**Premises.** Identical classical particles in three dimensions interact through a pairwise additive potential $\phi(r)$. It is infinite for $r<\sigma$, equals $-\varepsilon$ for $\sigma<r<\lambda\sigma$ and vanishes beyond, with $\varepsilon>0$ and $\lambda>1$. The virial coefficients are defined by the expansion of the pressure $p$ in the number density $\rho$,

$$\frac{p}{kT}=\rho+B_2\rho^2+B_3\rho^3+\dots$$

We write $f=e^{-\phi/kT}-1$ for the Mayer function and $x=e^{\varepsilon/kT}-1$ for its value in the well. The particle volume is $v=\pi\sigma^3/6$, and $b_0=4v$. In Problems 1 to 8 lengths are in units of $\sigma$, so that $b_0=2\pi/3$.

### Problem 1. Where the chains go

Three particles can be connected by Mayer bonds as a chain or as a triangle. Show that the chains drop out of $B_3$.

**Solution.** The hard core and the finite range make the potential stable and $f$ integrable, so Mayer's expansion in the activity $z$ applies:

$$\frac{p}{kT}=z+q_2z^2+q_3z^3+\dots,\qquad \rho=z+2q_2z^2+3q_3z^3+\dots$$

Here $n!\,q_n$ is the sum of the connected graphs on $n$ labelled points, integrated with one point fixed. Thus $2q_2=\int f\,d^3r$. Each of the three chains factorises into $(2q_2)^2$, and the triangle is

$$W=\iint f(r_{12})f(r_{13})f(r_{23})\,d^3r_2\,d^3r_3 .$$

Hence $q_3=2q_2^2+W/6$. Inverting the density series gives $z=\rho-2q_2\rho^2+(8q_2^2-3q_3)\rho^3+\dots$, and substitution into the pressure yields

$$B_2=-q_2,\qquad B_3=4q_2^2-2q_3=-\frac{W}{3}. \tag{1}$$

The chains cancel against the term that the change from activity to density produces.

### Problem 2. A well is the difference of two spheres

Write $f$ in terms of filled spheres, find $B_2$, and reduce $W$ to geometric integrals.

**Solution.** Let $\theta_a(r)$ be 1 for $r<a$ and 0 otherwise. Then

$$f=x\,\theta_\lambda-(1+x)\,\theta_1 ,$$

which is $-1$ in the core, $x$ in the well and 0 outside. Each $\theta_a$ integrates to $4\pi a^3/3$, so

$$B_2=b_0\left[1-(\lambda^3-1)x\right]. \tag{2}$$

For the triangle, define

$$I(a,b,c)=\iint\theta_a(r_{13})\,\theta_b(r_{23})\,\theta_c(r_{12})\,d^3r_2\,d^3r_3 .$$

The three bond vectors, taken around the triangle, add to zero, and any two of them can serve as integration variables with unit Jacobian. Therefore $I$ is symmetric in its arguments, and the eight terms of the product $fff$ fall into four groups:

$$\begin{aligned}W={}&x^3I(\lambda,\lambda,\lambda)-3x^2(1+x)\,I(\lambda,\lambda,1)\\&+3x(1+x)^2I(1,1,\lambda)-(1+x)^3I(1,1,1).\end{aligned} \tag{3}$$

### Problem 3. One lens is enough

Evaluate all four integrals in (3) without using the overlap of unequal spheres.

**Solution.** Each integral has at least two equal arguments, and the symmetry lets us put these on the bonds to particle 3. Integration over that particle gives the volume shared by two spheres of equal radius $a$ whose centres are $r$ apart. This lens consists of two caps:

$$V_a(r)=2\int_{r/2}^{a}\pi(a^2-\xi^2)\,d\xi=\frac{\pi}{12}\left(16a^3-12a^2r+r^3\right)$$

for $r\le2a$. At larger distances the spheres are disjoint and $V_a=0$. The remaining bond restricts $r$ to values below $c$:

$$I(a,a,c)=\int_0^c4\pi r^2V_a(r)\,dr=\frac{\pi^2}{18}\,c^3\left(32a^3-18a^2c+c^3\right),\qquad c\le2a. \tag{4}$$

In units of $\pi^2/18$ we obtain

| Integral | Value | Condition |
|---|---|---|
| $I(1,1,1)$ | $15$ | none |
| $I(\lambda,\lambda,\lambda)$ | $15\lambda^6$ | none |
| $I(\lambda,\lambda,1)$ | $Q=32\lambda^3-18\lambda^2+1$ | $1\le2\lambda$, which holds for $\lambda>1$ |
| $I(1,1,\lambda)$ | $P=\lambda^6-18\lambda^4+32\lambda^3$ | $\lambda\le2$ |

The last row is the source of the restriction on the well width.

### Problem 4. Collecting the powers

Find $B_3$ for $1<\lambda\le2$.

**Solution.** Since $b_0^2=4\pi^2/9$, equation (1) reads $8B_3/b_0^2=-6W/\pi^2$. Inserting the four integrals into (3) gives

$$\frac{8B_3}{b_0^2}=5(1+x)^3-P\,x(1+x)^2+Q\,x^2(1+x)-5\lambda^6x^3. \tag{5}$$

The coefficients of $x$, $x^2$ and $x^3$ are $15-P$, $15-2P+Q$ and $5-P+Q-5\lambda^6$. Written out, they give Kihara's result:

$$\boxed{\frac{8B_3}{b_0^2}=5-c_1x+c_2x^2-c_3x^3} \tag{6}$$

with

$$\begin{aligned}c_1&=\lambda^6-18\lambda^4+32\lambda^3-15,\\c_2&=-2\lambda^6+36\lambda^4-32\lambda^3-18\lambda^2+16,\\c_3&=6(\lambda^2-1)^3 .\end{aligned}$$

At $x=0$ this is the hard-sphere value $B_3=5b_0^2/8$. The same value follows at $\lambda=1$ for any finite $x$, because all three $c_n$ vanish there.

### Problem 5. What happens at a range of two diameters

Continue the result to $\lambda>2$ and determine how smoothly the branches join.

**Solution.** The lens $V_1(r)$ is empty beyond $r=2$, so $I(1,1,\lambda)$ stops growing there. Equation (5) remains valid with $P$ replaced by its value at $\lambda=2$, which is 32. The polynomial $P$ differs from that constant by

$$P-32=(\lambda-2)^3\left(\lambda^3+6\lambda^2+6\lambda+4\right).$$

For $\lambda>2$ we must therefore add $(P-32)\,x(1+x)^2$ to the right side of (6). The triple zero makes $B_3$ and its first two derivatives with respect to $\lambda$ continuous at $\lambda=2$, while the third derivative jumps.

### Problem 6. Why the signs alternate and the last coefficient is a cube

Derive $c_1$, $c_2$ and $c_3$ directly, by sorting triangles according to their number of sides in the well. Take $\lambda\le2$.

**Solution.** Let the sides be $r=r_{12}$, $s=r_{13}$ and $t=r_{23}$, with angle $\gamma$ between the first two. The law of cosines gives $|d\cos\gamma|=t\,dt/(rs)$, so the volume element becomes

$$4\pi r^2dr\cdot2\pi s^2ds\,|d\cos\gamma|=8\pi^2\,rst\,dr\,ds\,dt,\qquad |r-s|\le t\le r+s .$$

Consequently

$$\frac{8B_3}{b_0^2}=-48\iiint rst\,f(r)f(s)f(t)\,dr\,ds\,dt .$$

A side in the well contributes $x$ and a side in the core contributes $-1$. The term in $x^n$ thus collects the triangles with $n$ sides in the well and has the sign $(-1)^n$.

*One side in the well.* There are three choices for this side; call it $r$. The two core sides must satisfy $s+t\ge r$, so

$$c_1=144\int_1^\lambda r\,dr\int_{r-1}^1s\,ds\int_{r-s}^1t\,dt=6\int_1^\lambda r^2\left(16-12r+r^3\right)dr=P-15 .$$

*Two sides in the well.* There are three choices for the core side $t$. It runs from $|r-s|$ to 1, and $|r-s|\le\lambda-1\le1$ ensures that these limits are in order:

$$c_2=72\int_1^\lambda\!\!\int_1^\lambda rs\left[1-(r-s)^2\right]dr\,ds=72\left(m_1^2-2m_1m_3+2m_2^2\right).$$

Here $m_n=(\lambda^{n+1}-1)/(n+1)$, and expansion reproduces the polynomial in (6).

*Three sides in the well.* Any two sides add to at least 2, and the third is at most $\lambda\le2$. The triangle inequality imposes no constraint, and the integral factorises:

$$c_3=48\,m_1^3=6(\lambda^2-1)^3 .$$

Each side in the well is integrated over an interval of length $\lambda-1$. This explains why $c_n$ contains the factor $(\lambda-1)^n$.

### Problem 7. Shrinking the well without losing it

Let $\delta=\lambda-1$ tend to zero at fixed $B_2$. Find the limit of $B_3$ and the first correction in $\delta$.

**Solution.** Define the stickiness parameter $\tau>0$ by

$$\frac{B_2}{v}=4-\frac1\tau ,$$

so that small $\tau$ means strong adhesion. With $S=\lambda^2+\lambda+1$, equation (2) requires

$$x\,\delta=\frac{1}{4\tau S},\qquad \frac{\varepsilon}{kT}=\ln\left[1+\frac{1}{4\tau(\lambda^3-1)}\right]. \tag{7}$$

As $\delta\to0$ the depth diverges logarithmically, and $x\delta\to1/(12\tau)$. By Problem 6, each term $c_nx^n$ contains $(x\delta)^n$, so all three must be kept. Dividing out the zeros gives $c_1=\delta\,p_1$, $c_2=\delta^2p_2$ and $c_3=6\delta^3(\lambda+1)^3$, where

$$\begin{aligned}p_1&=\lambda^5+\lambda^4-17\lambda^3+15\lambda^2+15\lambda+15,\\p_2&=-2\lambda^4-4\lambda^3+30\lambda^2+32\lambda+16 .\end{aligned}$$

Because $b_0=4v$, the ratio $B_3/v^2$ is twice the right side of (6). For $1<\lambda\le2$, therefore,

$$\frac{B_3}{v^2}=10-\frac{p_1}{2S\,\tau}+\frac{p_2}{8S^2\tau^2}-\frac{3(\lambda+1)^3}{16S^3\tau^3}. \tag{8}$$

Every coefficient is now regular at $\lambda=1$, where $S=3$, $p_1=30$ and $p_2=72$. The sticky-sphere limit is

$$\boxed{\frac{B_3^{\mathrm{st}}}{v^2}=10-\frac5\tau+\frac1{\tau^2}-\frac1{18\tau^3}} \tag{9}$$

Its last term comes from equilateral triangles of three spheres in mutual contact.

At $\lambda=1$ the logarithmic derivatives of $p_1$, $p_2$, $(\lambda+1)^3$ and $S$ are $1/10$, $1$, $3/2$ and $1$. The three coefficients in (8) therefore change by the relative amounts $-9\delta/10$, $-\delta$ and $-3\delta/2$, which gives

$$\frac{B_3-B_3^{\mathrm{st}}}{v^2}=\delta\left(\frac{9}{2\tau}-\frac1{\tau^2}+\frac1{12\tau^3}\right)+O(\delta^2). \tag{10}$$

At finite width, two fluids with equal $v$ and $B_2$ can have different $B_3$. In the limit, $v$ and $B_2$ determine it.

### Problem 8. Does more adhesion lower the third coefficient?

Express $B_3^{\mathrm{st}}$ through $B_2$, and locate its extrema and zeros.

**Solution.** The shift $u=1/\tau-6=-2-B_2/v$ removes the quadratic term from (9):

$$\frac{B_3^{\mathrm{st}}}{v^2}=4+u-\frac{u^3}{18},\qquad u>-6 .$$

The derivative $1-u^2/6$ vanishes at $u=\pm\sqrt6$, where the function equals $4\pm\tfrac23\sqrt6$. With growing adhesion, $B_3^{\mathrm{st}}/v^2$ falls from 10 to a minimum of 2.37 at $\tau=$ 0.282. It then rises to a maximum of 5.63 at $\tau=$ 0.118, and afterwards falls without bound.

The minimum is positive, so there is a single zero, beyond the maximum. It solves $u^3-18u-72=0$, and Cardano's formula gives

$$u_0=\sqrt[3]{36+6\sqrt{30}}+\sqrt[3]{36-6\sqrt{30}} .$$

This corresponds to $\tau=$ 0.0865 and $B_2/v=$ −7.56. Between this value of $\tau$ and $\tau=1/4$, the second coefficient is negative while the third is positive.

### Problem 9. Adhesive colloids

Model colloidal spheres have an assumed diameter of 100 nm. Their solvent-averaged interaction is assumed to be a pairwise additive square well, with assumed widths $\delta\sigma$ of 10, 2 or 0.5 nm. Find the depth and $B_3$ at $\tau=$ 0.25 and at $\tau=$ 0.1, and compare with the sticky limit. For the middle width and $B_2=0$, find the first three terms of the osmotic pressure at 300 K and volume fraction $\eta=\rho v=$ 0.05.

**Solution.** By the McMillan–Mayer theorem, at fixed temperature and solvent chemical potential the osmotic pressure $\Pi$ has the virial expansion of a gas with the solvent-averaged interaction. Hence

$$\Pi=\frac{\eta kT}{v}\left[1+\left(4-\frac1\tau\right)\eta+\frac{B_3}{v^2}\,\eta^2+\dots\right].$$

Equations (7) and (8) give the finite-width rows for this model, and (9) gives the last row.

| Width (nm) | $\varepsilon/kT$ at $\tau=$ 0.25 | $B_3/v^2$ at $\tau=$ 0.25 | $\varepsilon/kT$ at $\tau=$ 0.1 | $B_3/v^2$ at $\tau=$ 0.1 |
|---|---|---|---|---|
| 10 | 1.39 | 3.22 | 2.15 | 7.07 |
| 2 | 2.85 | 2.59 | 3.73 | 5.00 |
| 0.5 | 4.21 | 2.48 | 5.12 | 4.59 |
| sticky limit | $\infty$ | 2.44 | $\infty$ | 4.44 |

At both values of $\tau$, the tabulated $B_3$ decreases towards the limit as the well narrows.

The reduced third coefficient $B_3/v^2$ is plotted against $1/\tau$, from (8) for the three widths at $\sigma=$ 100 nm and from (9) for the sticky limit. Every curve falls, rises and falls again as adhesion grows; the sticky one has its minimum at $1/\tau=$ 3.55 and its maximum at $1/\tau=$ 8.45. The finite-width curves approach it from above over the whole range shown, and the gap is largest at strong adhesion.

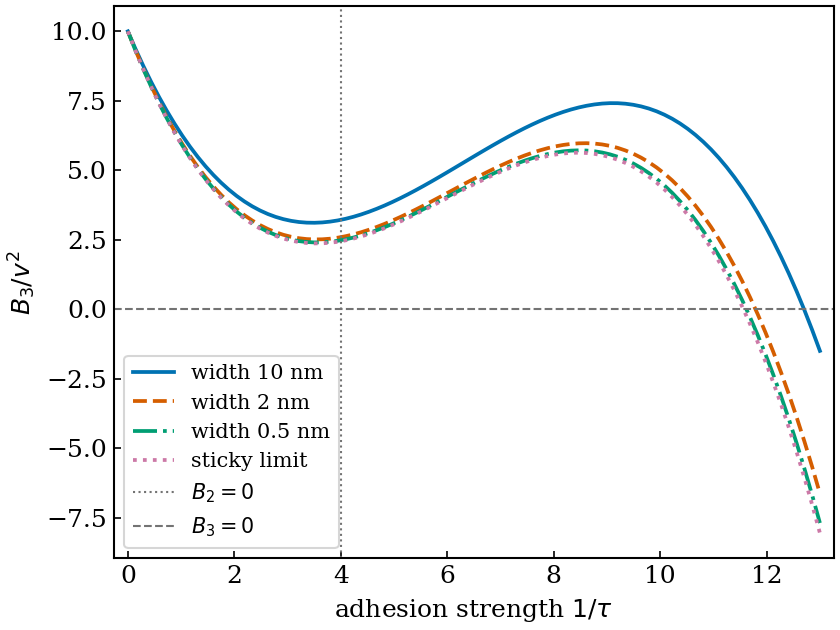

The condition $B_2=0$ means $\tau=1/4$, where (9) and (10) combine to

$$\frac{B_3}{v^2}=\frac{22}{9}\,(1+3\delta)+O(\delta^2).$$

For the width of 2 nm this predicts an excess of 6.0 percent over the sticky value, and the full expression (8) gives 6.1 percent.

The ideal term of the osmotic pressure is 0.396 Pa, and the term in $\eta^2$ vanishes. The term in $\eta^3$ is 0.00256 Pa, compared with 0.00242 Pa in the sticky limit. When adhesion cancels the excluded volume in $B_2$, the leading deviation from van 't Hoff's law $\Pi=\rho kT$ is thus positive, and its coefficient tends to $B_3^{\mathrm{st}}=22v^2/9$ as the well shrinks to contact.